**Pulse-shape weighting by latch regeneration**

A latch that is still deciding amplifies its own imbalance. The change made by charge that arrives late therefore has less time to be amplified than the change made by charge that arrives early. The derivation below turns this into a weight on the current pulse and obtains the critical charge for upset.

**Premises and conventions**

Two identical inverting stages are cross-coupled. Let v₁ and v₂ be the deviations of the two node voltages from the balanced point, at which both nodes have the same voltage and no net current flows into either.

1. Each node has capacitance C to fixed potentials. There is no capacitance between the nodes.
2. Each stage has transconductance gₘ and output conductance g, with gₘ > g ≥ 0. Both are constant from t = 0, when regeneration starts.
3. Define the difference d = v₁ − v₂ and the sum u = v₁ + v₂. The stages are linear while |d| ≤ D and |u| ≤ D. Initially d(0) = d₀ with 0 < d₀ < D, and u(0) = 0.
4. A current i(t) ≥ 0 is drawn out of node 1, the initially higher node. It is bounded, does not increase after t = 0, and carries a total charge Q = ∫₀^∞ i(t) dt with Q ≤ CD.
5. The decision is the side on which d leaves the interval from −D to D. The latch has flipped if d leaves through −D. Noise is not included.

**Step 1: the differential equation**

The stage driving node 1 has node 2 as its input, and conversely. Current balance at the two nodes gives

C dv₁/dt = −g v₁ − gₘ v₂ − i(t)

C dv₂/dt = −g v₂ − gₘ v₁

Subtracting the second equation from the first gives

C dd/dt = (gₘ − g) d − i(t).

With the differential growth rate s = (gₘ − g)/C > 0 this becomes

dd/dt = s d − i(t)/C.  (1)

The capacitance in (1) is that of one node, because the current acts on one node. If the same current is instead injected into node 2, it enters the second balance with a plus sign, and subtraction again gives (1).

Adding the two balances gives

du/dt = −p u − i(t)/C, with p = (gₘ + g)/C > 0.

Since u(0) = 0, its solution is

u(t) = −(1/C) ∫₀ᵗ i(t′) exp[−p(t − t′)] dt′.

The exponential factor is at most 1, so |u| ≤ Q/C ≤ D. The sum therefore stays in the linear range, and (1) holds until d itself leaves it.

**Step 2: the solution**

Multiply (1) by exp(−st) and collect the terms in d:

d/dt [d(t) exp(−st)] = −(1/C) i(t) exp(−st).

Integration from 0 to t gives

d(t) = exp(st) [d₀ − A(t)/C], where A(t) = ∫₀ᵗ i(t′) exp(−st′) dt′.  (2)

The weight exp(−st′) refers each element of charge back to the start of regeneration. A charge δQ removed at t′ changes d by −δQ/C at that moment. An initial change of −(δQ/C) exp(−st′) would have grown to the same value by then.

**Step 3: the flip criterion**

Let J = ∫₀^∞ i(t) exp(−st) dt. This integral is finite because the weight is at most 1, so J ≤ Q. There are three cases.

*J < C d₀.* Since A(t) ≤ J, equation (2) gives

d(t) ≥ exp(st) (d₀ − J/C) > 0.

The lower bound grows without limit, so d leaves through +D. The latch keeps its initial decision.

*J > C d₀.* It must be shown that d does not leave through +D before the current reverses it. Write A(t) as J minus the part of the integral that is still to come:

d(t) = exp(st) [d₀ − J/C] + (1/C) ∫ₜ^∞ i(t′) exp[−s(t′ − t)] dt′.

The first term is negative. In the second, i(t′) ≤ i(t) because the pulse does not increase, and the remaining exponential integrates to 1/s. Hence

d(t) < i(t)/(sC).

Equation (1) then gives dd/dt < 0 throughout the linear motion. The difference falls from d₀ and cannot reach +D. Because A(t) tends to J > C d₀, there is a time t₁ with A(t₁) > C d₀. For t ≥ t₁, equation (2) gives

d(t) ≤ −exp(st) [A(t₁)/C − d₀].

This upper bound falls without limit, so d leaves through −D. The latch flips.

*J = C d₀.* The first term in the rewritten solution vanishes, leaving 0 ≤ d(t) ≤ i(t)/(sC). A nonincreasing current with finite total charge tends to zero, so d tends to zero as well. This trajectory separates the two decisions.

The latch therefore flips if and only if

∫₀^∞ i(t) exp(−st) dt > C d₀.  (3)

**Step 4: the critical charge of an exponential pulse**

Let the pulse start with regeneration and have time constant τ:

i(t) = (Q/τ) exp(−t/τ).

The prefactor makes its total charge Q. The weighted integral is

J = (Q/τ) ∫₀^∞ exp[−(s + 1/τ)t] dt = (Q/τ)/(s + 1/τ) = Q/(1 + sτ).

Setting J = C d₀ gives the critical charge

**Qc = C d₀ (1 + sτ).**  (4)

Premise 4 covers charges on both sides of this threshold if d₀(1 + sτ) < D.

For sτ → 0 the result tends to C d₀, the charge that cancels the initial imbalance at once. The initial current at threshold is Qc/τ = C d₀(s + 1/τ). Its part sC d₀ balances the regenerative current, and its part C d₀/τ discharges the imbalance.

The trajectory shows this directly. Put q = Q/Qc. Evaluating A(t) for the exponential pulse and inserting it in (2) gives

d(t) = d₀ [(1 − q) exp(st) + q exp(−t/τ)].  (5)

At q = 1 the growing term disappears and d(t) = d₀ exp(−t/τ). For q > 1, setting d = 0 gives exp[(s + 1/τ)t] = q/(q − 1), so the difference changes sign at

t* = [τ/(1 + sτ)] ln[q/(q − 1)].  (6)

**Step 5: delay and shape**

Suppose the exponential pulse starts at t₀ > 0 instead. Until then the difference grows freely to d₀ exp(st₀), while u remains zero. Taking t₀ as the new origin and applying (4) gives

Qc(t₀) = C d₀ exp(st₀) (1 + sτ),

provided that d₀ exp(st₀)(1 + sτ) < D. The delay raises the critical charge by the factor exp(st₀).

For a rectangular pulse of duration w starting at t = 0, i = Q/w and

J = (Q/w) ∫₀ʷ exp(−st) dt = Q [1 − exp(−sw)]/(sw).

Its critical charge is therefore

Qc,rect = C d₀ sw/[1 − exp(−sw)],  (7)

provided that this is less than CD.

The charge-weighted mean arrival time is τ for the exponential pulse and w/2 for the rectangle. Choose w = 2τ to make them equal, and write x = sτ. Then

Qc,rect/(C d₀) = 2x/[1 − exp(−2x)] = x + x coth x.

Since tanh x < x for x > 0, x coth x > 1. The rectangular pulse thus needs more charge than the exponential pulse with the same mean arrival time. The mean time alone does not fix the critical charge.

**Numerical illustration: a clocked comparator**

Consider a model comparator with an input of 5 mV and a regeneration time of 10 ps, defined as 1/s. The input is assumed to be transferred to the latch with unit gain, so that d₀ equals the input when regeneration starts. The other assumed parameters are a node capacitance C = 2 fF, a pulse time constant τ = 20 ps and a linear limit D = 100 mV.

The product of growth rate and pulse time is sτ = 2. The charge that would cancel the initial imbalance at once is

C d₀ = 0.0100 fC,

or 62.4 elementary charges. Equation (4) gives

Qc = 0.0300 fC,

or 187 elementary charges. The corresponding initial current is 1.50 µA. The voltage Qc/C is 15 mV, which is below D, as the linear premise requires.

For a pulse carrying 1.2 times the critical charge, equation (6) places the sign change of d at 11.9 ps after the start of regeneration. A rectangular pulse with the same mean arrival time lasts 40 ps and has a critical charge of 0.0407 fC, larger than that of the exponential pulse. These values belong to the model comparator with the stated parameters.

Step 4 gives the trajectories d(t) of equation (5), plotted here for exponential pulses with charges below, at and above Qc, with d₀ = 5 mV, 1/s = 10 ps and τ = 20 ps held fixed. At the critical charge d decays towards zero; with less charge it first falls and then grows again, and with more charge it changes sign and the latch flips. The closer the charge is to Qc from above, the later the sign change.

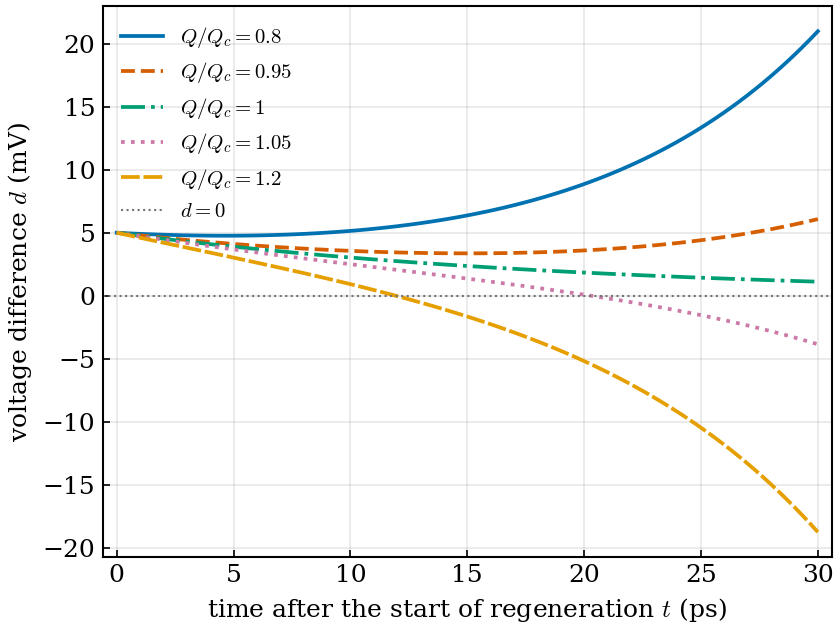

